# Bulk modulus and cohesive energy from power-law bond and repulsive terms

## Model and conventions

I want the relation between the cohesive energy and the bulk modulus of a tight-binding metal whose hopping integrals fall as $r^{-q}$ and whose pair repulsion falls as $r^{-p}$, with $p>q>0$. I take a bcc lattice of $N$ atoms with periodic boundaries, static nuclei, zero temperature and no spin polarisation. The nearest-neighbour distance is $d$, the cube edge is $a=2d/\sqrt3$, and the volume per atom is

$$\Omega=\frac{a^3}{2}=\frac{4d^3}{3\sqrt3}.$$

Each atom carries five real orthonormal d orbitals and $n_d$ electrons, with $0<n_d<10$. The on-site energy is the same for all orbitals, does not depend on volume, and is my zero of energy. A bond $\ell$ joins sites $i$ and $j$ and has vector $\mathbf r_\ell$ and length $r_\ell$. The list of bonds is fixed by neighbour shell, so no bond enters or leaves it when the volume changes. The hopping between orbitals $\alpha$ and $\beta$ and the repulsion on that bond are

$$H_{i\alpha,j\beta}=h_{\alpha\beta}(\hat{\mathbf r}_\ell)\,r_\ell^{-q},\qquad \phi_\ell=C\,r_\ell^{-p},\quad C>0, \tag{1}$$

where $h_{\alpha\beta}$ depends on the direction of the bond and not on its length.

The eigenstates $|k\rangle$ of $H$ have energies $\varepsilon_k$ and occupations $0\le f_k\le2$, filled from below, with degenerate levels equally occupied. With the density matrix $\rho=\sum_k f_k|k\rangle\langle k|$, the energy per atom is $E=E_{\rm bond}+E_{\rm rep}$, where

$$E_{\rm bond}=\frac1N\sum_k f_k\varepsilon_k=\frac1N\operatorname{Tr}\rho H,\qquad E_{\rm rep}=\frac1N\sum_\ell\phi_\ell. \tag{2}$$

Each bond is counted once. The eigenvalues sum to zero because $\operatorname{Tr}H=0$, so filling the lower ones makes $E_{\rm bond}$ negative. Every site is a centre of inversion, so a uniform dilation leaves no net force on any atom and there is no internal relaxation.

The pressure is $P=-\mathrm dE/\mathrm d\Omega$ and the bulk modulus is $B=-\Omega\,\mathrm dP/\mathrm d\Omega$. Equilibrium means $P=0$, at distance $d_0$ and volume $\Omega_0$. The cohesive energy $U_{\rm coh}$ is the energy per atom needed to dilate the lattice from $d_0$ to infinite separation, positive for a bound crystal. I write $b=|E_{\rm bond}(d_0)|$. The statements to be derived, all at equilibrium, are

$$E_{\rm rep}=\frac qp\,b,\qquad U_{\rm coh}=\Big(1-\frac qp\Big)b,\qquad B\Omega_0=\frac{pq}{9}\,U_{\rm coh}. \tag{3}$$

## Route 1: scale the spectrum and differentiate the energy

### The energy curve

I multiply every bond vector by a factor $\lambda>0$. Directions are unchanged, so by (1) the whole Hamiltonian is multiplied by one number:

$$H(\lambda d)=\lambda^{-q}H(d).$$

The eigenvectors stay the same and every eigenvalue is multiplied by $\lambda^{-q}$. A positive factor preserves the order of the levels and their degeneracies, so at fixed electron number the occupations stay the same too. The bond energy therefore scales as $\lambda^{-q}$, whatever the shape of the density of states. Each term of the repulsive sum scales as $\lambda^{-p}$. Hence

$$E(d)=-A\,d^{-q}+D\,d^{-p}, \tag{4}$$

with positive constants $A$ and $D$. The lattice, the angular functions and the band filling enter through these two constants.

### Equilibrium and cohesive energy

With a prime for the derivative with respect to $d$, equation (4) gives

$$d\,E'=qA\,d^{-q}-pD\,d^{-p}=q\,|E_{\rm bond}|-p\,E_{\rm rep}. \tag{5}$$

This has a single zero, at

$$d_0^{\,p-q}=\frac{pD}{qA}.$$

For $p>q$ the repulsive term in (5) is the larger one below $d_0$ and the smaller one above it. The energy thus falls up to $d_0$ and rises beyond it, and $d_0$ is the global minimum of (4). For $p<q$ the signs would be reversed and the stationary point would be a maximum, which is why I require $p>q$.

Setting (5) to zero gives $E_{\rm rep}=(q/p)\,b$, the first statement in (3). Both terms of (4) vanish at infinite separation, so

$$U_{\rm coh}=-E(d_0)=b-E_{\rm rep}=\Big(1-\frac qp\Big)b,$$

which is the second.

### Curvature

A second differentiation of (4) gives

$$d^2E''=-q(q+1)\,|E_{\rm bond}|+p(p+1)\,E_{\rm rep}.$$

At equilibrium I replace $pE_{\rm rep}$ by $qb$ and find

$$d_0^2E''(d_0)=qb\,\big[(p+1)-(q+1)\big]=q(p-q)\,b. \tag{6}$$

To convert this to a volume derivative I use $\Omega\propto d^3$, which makes $\Omega\,\partial_\Omega=\tfrac13 d\,\partial_d$. Since $\Omega^2\partial_\Omega^2=(\Omega\,\partial_\Omega)^2-\Omega\,\partial_\Omega$,

$$B\Omega=\Omega^2\frac{\mathrm d^2E}{\mathrm d\Omega^2}=\frac19\big(d^2E''+d\,E'\big)-\frac13\,d\,E'=\frac19\big(d^2E''-2d\,E'\big).$$

The first derivative vanishes at $d_0$. With (6) and $(p-q)\,b=p\,U_{\rm coh}$ I obtain

$$B\Omega_0=\frac{q(p-q)}{9}\,b=\frac{pq}{9}\,U_{\rm coh},$$

the third statement. Eliminating $A$ and $D$ in favour of $d_0$ and $U_{\rm coh}$ puts the whole curve in the form

$$E(d)=\frac{U_{\rm coh}}{p-q}\left[q\Big(\frac{d_0}{d}\Big)^{p}-p\Big(\frac{d_0}{d}\Big)^{q}\right].$$

## Route 2: bond forces, linear response and the work of separation

Here I use neither the scaled spectrum nor the curve (4). I get the pressure from the forces carried by the bonds, the modulus from perturbation theory, and the cohesive energy from the work done against the pressure. I take a finite periodic cell with a closed electronic shell: the occupied levels $k$ hold two electrons each, and a nonzero gap separates them from the empty levels $m$.

### Pressure from the virial

The trace in (2) splits into contributions of single bonds,

$$\operatorname{Tr}\rho H=\sum_\ell e_\ell,\qquad e_\ell=2\sum_{\alpha\beta}\rho_{j\beta,i\alpha}H_{i\alpha,j\beta},$$

where the factor 2 counts the blocks $ij$ and $ji$. By the Hellmann–Feynman theorem, the first-order change of the energy under a change of the bond vectors is found with $\rho$ held fixed. The force carried by bond $\ell$ is then

$$\mathbf g_\ell=\nabla_{\mathbf r_\ell}(e_\ell+\phi_\ell)\big|_\rho,$$

with the sign chosen so that a bond in tension has $\mathbf g_\ell\cdot\mathbf r_\ell>0$.

A small homogeneous strain $\eta$ changes each bond vector by $\eta\,\mathbf r_\ell$ and costs the work $\sum_\ell\mathbf g_\ell\cdot\eta\,\mathbf r_\ell$. The stress tensor is therefore $\sum_\ell\mathbf g_\ell\otimes\mathbf r_\ell/(N\Omega)$, and the pressure is minus one third of its trace. I define the virial per atom as

$$V\equiv3P\Omega=-\frac1N\sum_\ell\mathbf r_\ell\cdot\mathbf g_\ell.$$

Any part of $\mathbf g_\ell$ transverse to the bond drops out of the scalar product, because $\mathbf r\cdot\nabla=r\,\partial_r$. Let $H_1$ and $H_2$ be the matrices obtained by applying $r\,\partial_r$ once and twice to every element of $H$, and define $\phi_{1\ell}$ and $\phi_{2\ell}$ in the same way. For any smooth radial functions,

$$V=-\frac1N\Big[\operatorname{Tr}\rho H_1+\sum_\ell\phi_{1\ell}\Big]. \tag{7}$$

For the power laws (1), $H_1=-qH$ and $\phi_{1\ell}=-p\,\phi_\ell$, so

$$V=q\,E_{\rm bond}+p\,E_{\rm rep}. \tag{8}$$

At zero pressure the inward pull of the bonds cancels the outward push of the repulsion, and (8) gives $E_{\rm rep}=(q/p)\,b$.

### Modulus from linear response

I describe a dilation by the logarithmic strain $s=\ln(d/d_0)$ and write a dot for $\mathrm d/\mathrm ds$. Then $\dot\Omega=3\Omega$, and the definition of $B$ gives $\dot P=-3B$. It follows that

$$\dot V=9\,\Omega\,(P-B). \tag{9}$$

I now differentiate (7), using $\dot H=H_1$ and $\dot H_1=H_2$ and allowing the density matrix to respond. At $P=0$, comparison with (9) gives

$$9B\Omega_0=\frac1N\Big[\operatorname{Tr}\rho H_2+\sum_\ell\phi_{2\ell}\Big]+\chi,\qquad \chi=\frac1N\operatorname{Tr}\dot\rho H_1. \tag{10}$$

The bracket is the stiffness at frozen density matrix, and $\chi$ is the contribution of the rearranging electrons. Mixing among occupied states leaves $\rho$ unchanged, so first-order perturbation theory gives

$$\dot\rho=2\sum_{k\ \rm occ}\ \sum_{m\ \rm empty}\frac{|m\rangle\langle m|H_1|k\rangle\langle k|+\text{h.c.}}{\varepsilon_k-\varepsilon_m},$$

where h.c. is the Hermitian conjugate. Taking the trace with $H_1$,

$$\chi=-\frac4N\sum_{k\ \rm occ}\ \sum_{m\ \rm empty}\frac{|\langle m|H_1|k\rangle|^2}{\varepsilon_m-\varepsilon_k}\le0. \tag{11}$$

For the power law, $\langle m|H_1|k\rangle=-q\langle m|H|k\rangle=0$, because $m$ and $k$ are different eigenstates of $H$. Both $\dot\rho$ and $\chi$ vanish. With $H_2=q^2H$ and $\phi_{2\ell}=p^2\phi_\ell$, equation (10) becomes

$$9B\Omega_0=-q^2b+p^2E_{\rm rep}=q(p-q)\,b. \tag{12}$$

The modulus is positive under my premise $p>q$.

### Cohesive energy as work

I pull the lattice apart quasi-statically. The work per atom is

$$U_{\rm coh}=-\int_{\Omega_0}^\infty P\,\mathrm d\Omega=-\int_0^\infty V\,\mathrm ds. \tag{13}$$

The response argument has to hold along this whole path, so the gap must stay open. To first order each level moves at the rate $\langle k|H_1|k\rangle=-q\varepsilon_k$. The gap $\Delta$ thus obeys $\dot\Delta=-q\Delta$ and stays positive at every finite $s$.

With $\dot\rho=0$ along the path, the two terms of (8) obey $\dot E_{\rm bond}=-qE_{\rm bond}$ and $\dot E_{\rm rep}=-pE_{\rm rep}$. The operator $(\partial_s+p)(\partial_s+q)$ annihilates both, so the virial satisfies

$$\ddot V+(p+q)\,\dot V+pq\,V=0. \tag{14}$$

The initial values are $V(0)=0$ and, from (9), $\dot V(0)=-9B\Omega_0$. The characteristic roots $-p$ and $-q$ are negative, so $V$ and $\dot V$ vanish as $s\to\infty$.

I integrate (14) from zero to infinity without solving it. The first term gives $-\dot V(0)=9B\Omega_0$. The second gives zero, since $V$ vanishes at both ends. The third gives $-pq\,U_{\rm coh}$ by (13). Hence

$$9B\Omega_0=pq\,U_{\rm coh}.$$

Combining this with (12) gives $U_{\rm coh}=(1-q/p)\,b$, which completes (3). In this route the relation between modulus and cohesive energy comes first, and the expression for $U_{\rm coh}$ follows from it.

Equation (14) also fixes the pressure derivative $B_P=\mathrm dB/\mathrm dP$ at equilibrium. Differentiating (9) with $\dot B=-3BB_P$ gives $\ddot V(0)=27B\Omega_0(B_P-2)$, while (14) gives $\ddot V(0)=9(p+q)B\Omega_0$. Therefore

$$B_P=2+\frac{p+q}{3}. \tag{15}$$

## What each route assumes

**Shared premises.** Both routes use the energy (2), an orthonormal basis, a fixed on-site energy, a fixed electron number and a fixed list of bonds. Both vary the volume at fixed shape, so the stability they establish is stability against uniform dilation. Both measure $U_{\rm coh}$ from the model's own separated atoms, which are unpolarised and hold $n_d$ d electrons. If I choose instead a free-atom reference lying lower by $E_{\rm at}$, the cohesive energy becomes $U^*=U_{\rm coh}-E_{\rm at}$. No derivative of the energy changes, and the relation reads $9B\Omega_0=pq\,(U^*+E_{\rm at})$.

**Route 1** assumes that each of the two energies is a homogeneous function of the lattice scale. It needs no gap and no perturbation theory, so it covers a partly filled band in the infinite crystal. It makes no use of the pairwise form of the repulsion beyond the scaling, and so holds for any repulsive energy proportional to $d^{-p}$. It proves that the equilibrium exists and is unique.

**Route 2** assumes that the energy is differentiable in the bond vectors, that $\rho$ is the ground-state density matrix, and that the shell is closed, so that the denominators in (11) are nonzero. It takes a state of zero pressure as given. Its virial and response steps use two radial derivatives at the equilibrium bond lengths, whereas its work integral uses the power laws out to infinite separation. Equations (7), (10) and (11) hold for general radial functions, so I can use them to relax (1) in two ways. In both I keep the condition that the energy vanishes at infinite separation, so that $U_{\rm coh}=b-E_{\rm rep}$.

**Exponents that vary with strain.** Let all hopping elements share a local exponent $q(s)$, defined by $H_1=-q(s)H$, and let all repulsive terms share a local exponent $p(s)$. Then $\chi$ still vanishes, while $H_2=(q^2-\dot q)H$ and $\phi_{2\ell}=(p^2-\dot p)\phi_\ell$. The first two statements of (3) hold with the exponents taken at $s=0$, and (10) gives

$$9B\Omega_0=pq\,U_{\rm coh}+qb\Big(\frac{\dot q}{q}-\frac{\dot p}{p}\Big).$$

For exponential radial functions on a single shell, both local exponents are proportional to $d$. Then $\dot q/q=\dot p/p=1$ and the extra term vanishes. Power laws are thus sufficient for (3) but not necessary.

**Several hopping exponents.** Let $H=\sum_cH^{(c)}$, where the parts, for instance the $\sigma$, $\pi$ and $\delta$ channels, have constant exponents $q_c$. At equilibrium I define $b_c=-\operatorname{Tr}\rho H^{(c)}/N$, so that $\sum_cb_c=b$, and the weighted mean $\bar q=\sum_cq_cb_c/b$. Equation (7) gives $E_{\rm rep}=(\bar q/p)\,b$, and hence $U_{\rm coh}=(1-\bar q/p)\,b$. Equation (10) gives $9B\Omega_0=p\bar q\,b-\sum_cq_c^2b_c+\chi$, which I rearrange to

$$9B\Omega_0=p\bar q\,U_{\rm coh}-\sum_c(q_c-\bar q)^2\,b_c+\chi.$$

If every $b_c$ is non-negative, neither correction is positive, and $p\bar q\,U_{\rm coh}/(9\Omega_0)$ is an upper bound on the modulus.

## Canonical against fitted $q$ in a model bcc metal

I apply (3) to a model of a bcc d-band contact metal of the tungsten kind. All its parameters are assumed, and the results belong to the model and not to tungsten. I assume a cube edge of 3.2 Å, which gives $\Omega_0$ = 16.4 Å³, and a filling $n_d$ = 5. I also assume three targets for the fit: a cohesive energy of 9 eV, a bulk modulus of 300 GPa and a d-band width of 12 eV. By canonical scaling I mean $q=l+l'+1$ for orbitals of angular momenta $l$ and $l'$, which is $q=5$ for d–d hopping.

### From the band width to the bond energy

I assume a rectangular density of states of width $w$, centred on zero and holding ten electrons per atom when full. Its Fermi level is $\varepsilon_F=w\,(n_d/10-1/2)$, and

$$E_{\rm bond}=\int_{-w/2}^{\varepsilon_F}\frac{10}{w}\,\varepsilon\,\mathrm d\varepsilon=-\frac{w\,n_d(10-n_d)}{20}. \tag{16}$$

The target width thus corresponds to $b$ = 15 eV.

To connect $w$ with the hopping integrals I equate the second moment of the rectangle, $w^2/12$, to that of the lattice, $\operatorname{Tr}H^2/(5N)$. I keep the eight first neighbours at $d$ and the six second neighbours at $2d/\sqrt3$. For the first shell I assume $(dd\sigma,dd\pi,dd\delta)=(-6,4,-1)\,t$ with $t>0$. Each bond block has one $\sigma$, two $\pi$ and two $\delta$ eigenvalues, so its square has trace $70t^2$ in the first shell and $(3/4)^q$ times that in the second. Therefore

$$\frac{w^2}{12}=14\,t^2\Big[8+6\Big(\frac34\Big)^{q}\Big]. \tag{17}$$

Since $t\propto d^{-q}$, the width and the bond energy (16) scale as $d^{-q}$, and Route 1 applies.

### Counting the parameters

The curve (4) has four parameters, $A$, $D$, $p$ and $q$. The equilibrium volume and the three targets make four conditions. Fixing $q=5$ leaves three parameters, so at the given volume I can impose two targets and must accept the third as a prediction. With $K=9B\Omega_0/U_{\rm coh}$, which is 30.7 for the targets, equation (3) gives four cases:

1. With $q=5$ and $U_{\rm coh}$ and $B$ imposed, $p=K/q$ and $b=U_{\rm coh}/(1-q^2/K)$.
2. With $q=5$ and $w$ and $U_{\rm coh}$ imposed, $p=q/(1-U_{\rm coh}/b)$, and $B$ follows from (3).
3. With $q=5$ and $w$ and $B$ imposed, $p=q+9B\Omega_0/(qb)$, and $U_{\rm coh}$ follows from (3).
4. With $q$ fitted and all three imposed, $pq=K$ and $q/p=1-U_{\rm coh}/b$, so that $q=\sqrt{K(1-U_{\rm coh}/b)}$ and $p=K/q$.

The table lists the equilibrium values, with $B_P$ from (15) and the first-shell $dd\sigma$ from (17).

| Quantity | Case 1 | Case 2 | Case 3 | Case 4 |
|---|---|---|---|---|
| $q$ | 5 | 5 | 5 | 3.50 |
| $p$ | 6.14 | 12.5 | 8.68 | 8.76 |
| $w$ (eV) | 38.9 | 12.0 | 12.0 | 12.0 |
| $b$ (eV) | 48.6 | 15 | 15 | 15 |
| $E_{\rm rep}$ (eV) | 39.6 | 6 | 8.64 | 6 |
| $U_{\rm coh}$ (eV) | 9.00 | 9.00 | 6.36 | 9.00 |
| $B$ (GPa) | 300 | 611 | 300 | 300 |
| $B_P$ | 5.71 | 7.83 | 6.56 | 6.09 |
| $dd\sigma$ (eV) | −5.87 | −1.81 | −1.81 | −1.74 |

### Reading the comparison

The condition $p>q$ together with $pq=K$ puts a ceiling on the hopping exponent, $q<\sqrt K$, which is 5.54 for my targets. The canonical value lies below this ceiling, so case 1 has a solution. However, $b=U_{\rm coh}/(1-q^2/K)$ diverges as $q$ approaches the ceiling. At $q=5$ the repulsion cancels a fraction 0.815 of the bond energy, and the band has to be 3.24 times as wide as its target to leave the required cohesive energy.

The band width $w$ needed to give $U_{\rm coh}$ = 9 eV and $B$ = 300 GPa is plotted on a logarithmic scale against $q$, at fixed $\Omega_0$ and $n_d$ and with $p=K/q$. It crosses the target of 12 eV at the fitted exponent $q$ = 3.50, reaches 38.9 eV at the canonical $q=5$, and rises ever more steeply towards the ceiling at 5.54, just beyond the plotted range.

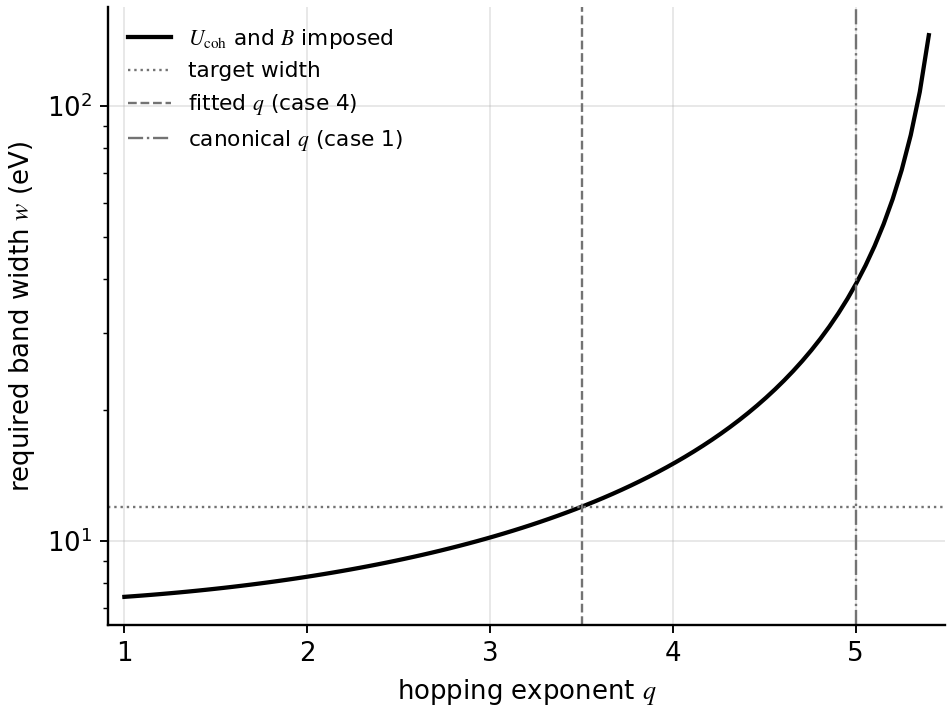

In case 2 the width and the cohesive energy fix the ratio $q/p$ at 0.400. At a fixed ratio, $pq$ and hence $B$ are proportional to $q^2$. The canonical exponent therefore overshoots the target modulus by the square of its ratio to the fitted exponent, a factor of 2.04. In case 3 the width and the modulus are met, and the cohesive energy falls short of its target by 2.64 eV.

The canonical exponent meets all three targets if and only if $K(1-U_{\rm coh}/b)=25$. For my assumed targets the left side is 12.3, so the model requires the slower decay $q$ = 3.50, together with $p$ = 8.76.